## Appendix: Lateral nodes and symmetry filtering in a spinel-barrier junction

### Problem

A model junction of the Fe/MgAl₂O₄/Fe kind has a flat barrier at an assumed height $\phi$ = 1.0 eV above the Fermi energy. The free-electron mass $m$ holds in all layers. The barrier cell is square with an assumed lateral period $L$ = 0.57 nm. At the zone centre of this cell, two separable states $\psi=f(x,y)\,g(z)$ are considered, each with the same $f$ in all three layers:

- nodeless, $f_0=1$, propagating in the electrodes for majority spin only;
- noded, $f_q=\cos(2\pi x/L)-\cos(2\pi y/L)$, propagating for both spins.

Every propagating state has the assumed normal wavenumber $k$ = 10 nm⁻¹. Tunnelling is specular and conserves spin. $T_P$ and $T_{AP}$ are transmissions summed over both states and both spins, for parallel and antiparallel magnetizations.

Find (a) the decay constants, (b) $T_P/T_{AP}$ at the thickness $d_1$ = 1.0 nm, and (c) the factor by which this ratio grows up to $d_2$ = 1.2 nm, for the given $f_q$ and for one with period $L/2$.

### Solution

**Decay constants.** In the barrier, the Schrödinger equation at the Fermi energy reads $\nabla^2\psi=\kappa_0^2\psi$ with $\kappa_0=\sqrt{2m\phi}/\hbar$. Separation requires $-\nabla_t^2 f=q^2f$, where $\nabla_t$ acts on $x$ and $y$. Multiplying by $f$ and integrating by parts over the periodic cell gives

$$q^2=\frac{\int|\nabla_t f|^2\,dx\,dy}{\int|f|^2\,dx\,dy},\qquad g''=\kappa_q^2 g,\qquad \kappa_q=\sqrt{\kappa_0^2+q^2}.$$

For $f_q$, $q=2\pi/L$ = 11.0 nm⁻¹. With $\hbar^2/2m$ = 0.03810 eV nm²,

- $\kappa_0=\sqrt{\phi/(\hbar^2/2m)}$ = 5.12 nm⁻¹,
- $\kappa_q$ = 12.2 nm⁻¹.

**Transmission of one state.** Let the transmitted wave be $t\,e^{ik(z-d)}$. Continuity of $g$ and $g'$ at $z=d$ gives, inside the barrier,

$$g=t\left[\cosh\kappa(z-d)+\frac{ik}{\kappa}\sinh\kappa(z-d)\right].$$

At $z=0$ the incident wave of unit amplitude satisfies $2=g(0)+g'(0)/(ik)$. Hence

$$T(\kappa)=|t|^2=\left[1+\frac{s^2}{4}\sinh^2\kappa d\right]^{-1},\qquad s=\frac{\kappa}{k}+\frac{k}{\kappa}.$$

**Sum over spins.** Since $f_0$ and $f_q$ are orthogonal over the cell, they do not mix. In the parallel state, the nodeless state transmits in one spin and the noded state in two. In the antiparallel state, a nodeless electron finds no propagating nodeless state of its spin beyond the barrier and is reflected. Thus

$$\frac{T_P}{T_{AP}}=\frac{T(\kappa_0)+2T(\kappa_q)}{2T(\kappa_q)}=1+\frac{T(\kappa_0)}{2T(\kappa_q)}.$$

For large $d$, $T(\kappa)\to(16/s^2)e^{-2\kappa d}$, so the leading term is

$$\frac{T_P}{T_{AP}}\simeq\frac{s_q^2}{2s_0^2}\,e^{2d(\kappa_q-\kappa_0)},$$

where $s_0$ and $s_q$ belong to $\kappa_0$ and $\kappa_q$.

**Ratio at $d_1$.** The full expression gives $T_P/T_{AP}$ = 4.39 × 10⁵. The leading term agrees with it to within one part in a thousand.

**Growth.** The prefactor cancels between the two thicknesses:

$$G=e^{2(d_2-d_1)(\kappa_q-\kappa_0)}.$$

| Period of noded state | $q$ (nm⁻¹) | $\kappa_q$ (nm⁻¹) | $G$ |
|---|---|---|---|
| $L$ | 11.0 | 12.2 | 16.7 |
| $L/2$ | 22.0 | 22.6 | 1100 |

Doubling the lateral period from $L/2$ to $L$ halves $q$, which lowers $\kappa_q$ and weakens the growth of the ratio with thickness.

Beyond the thinnest barriers, $T_P/T_{AP}$ rises along nearly straight lines on a logarithmic scale, more steeply for the period $L/2$ than for $L$. The curves give the full expression against the barrier thickness $d$, with $\phi$ = 1.0 eV, $k$ = 10 nm⁻¹ and $L$ = 0.57 nm held fixed; the vertical lines mark $d_1$ and $d_2$.

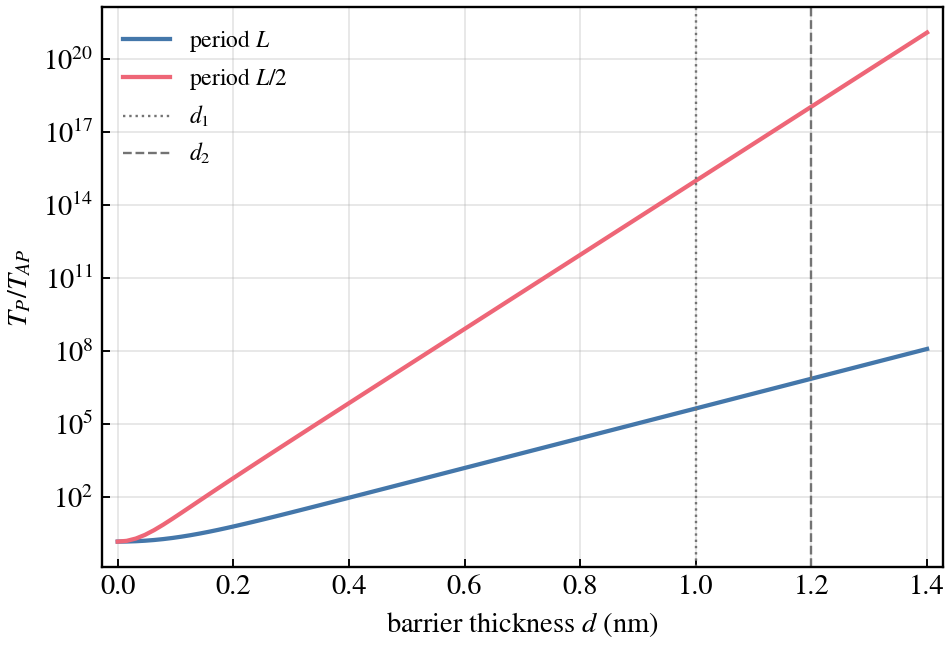

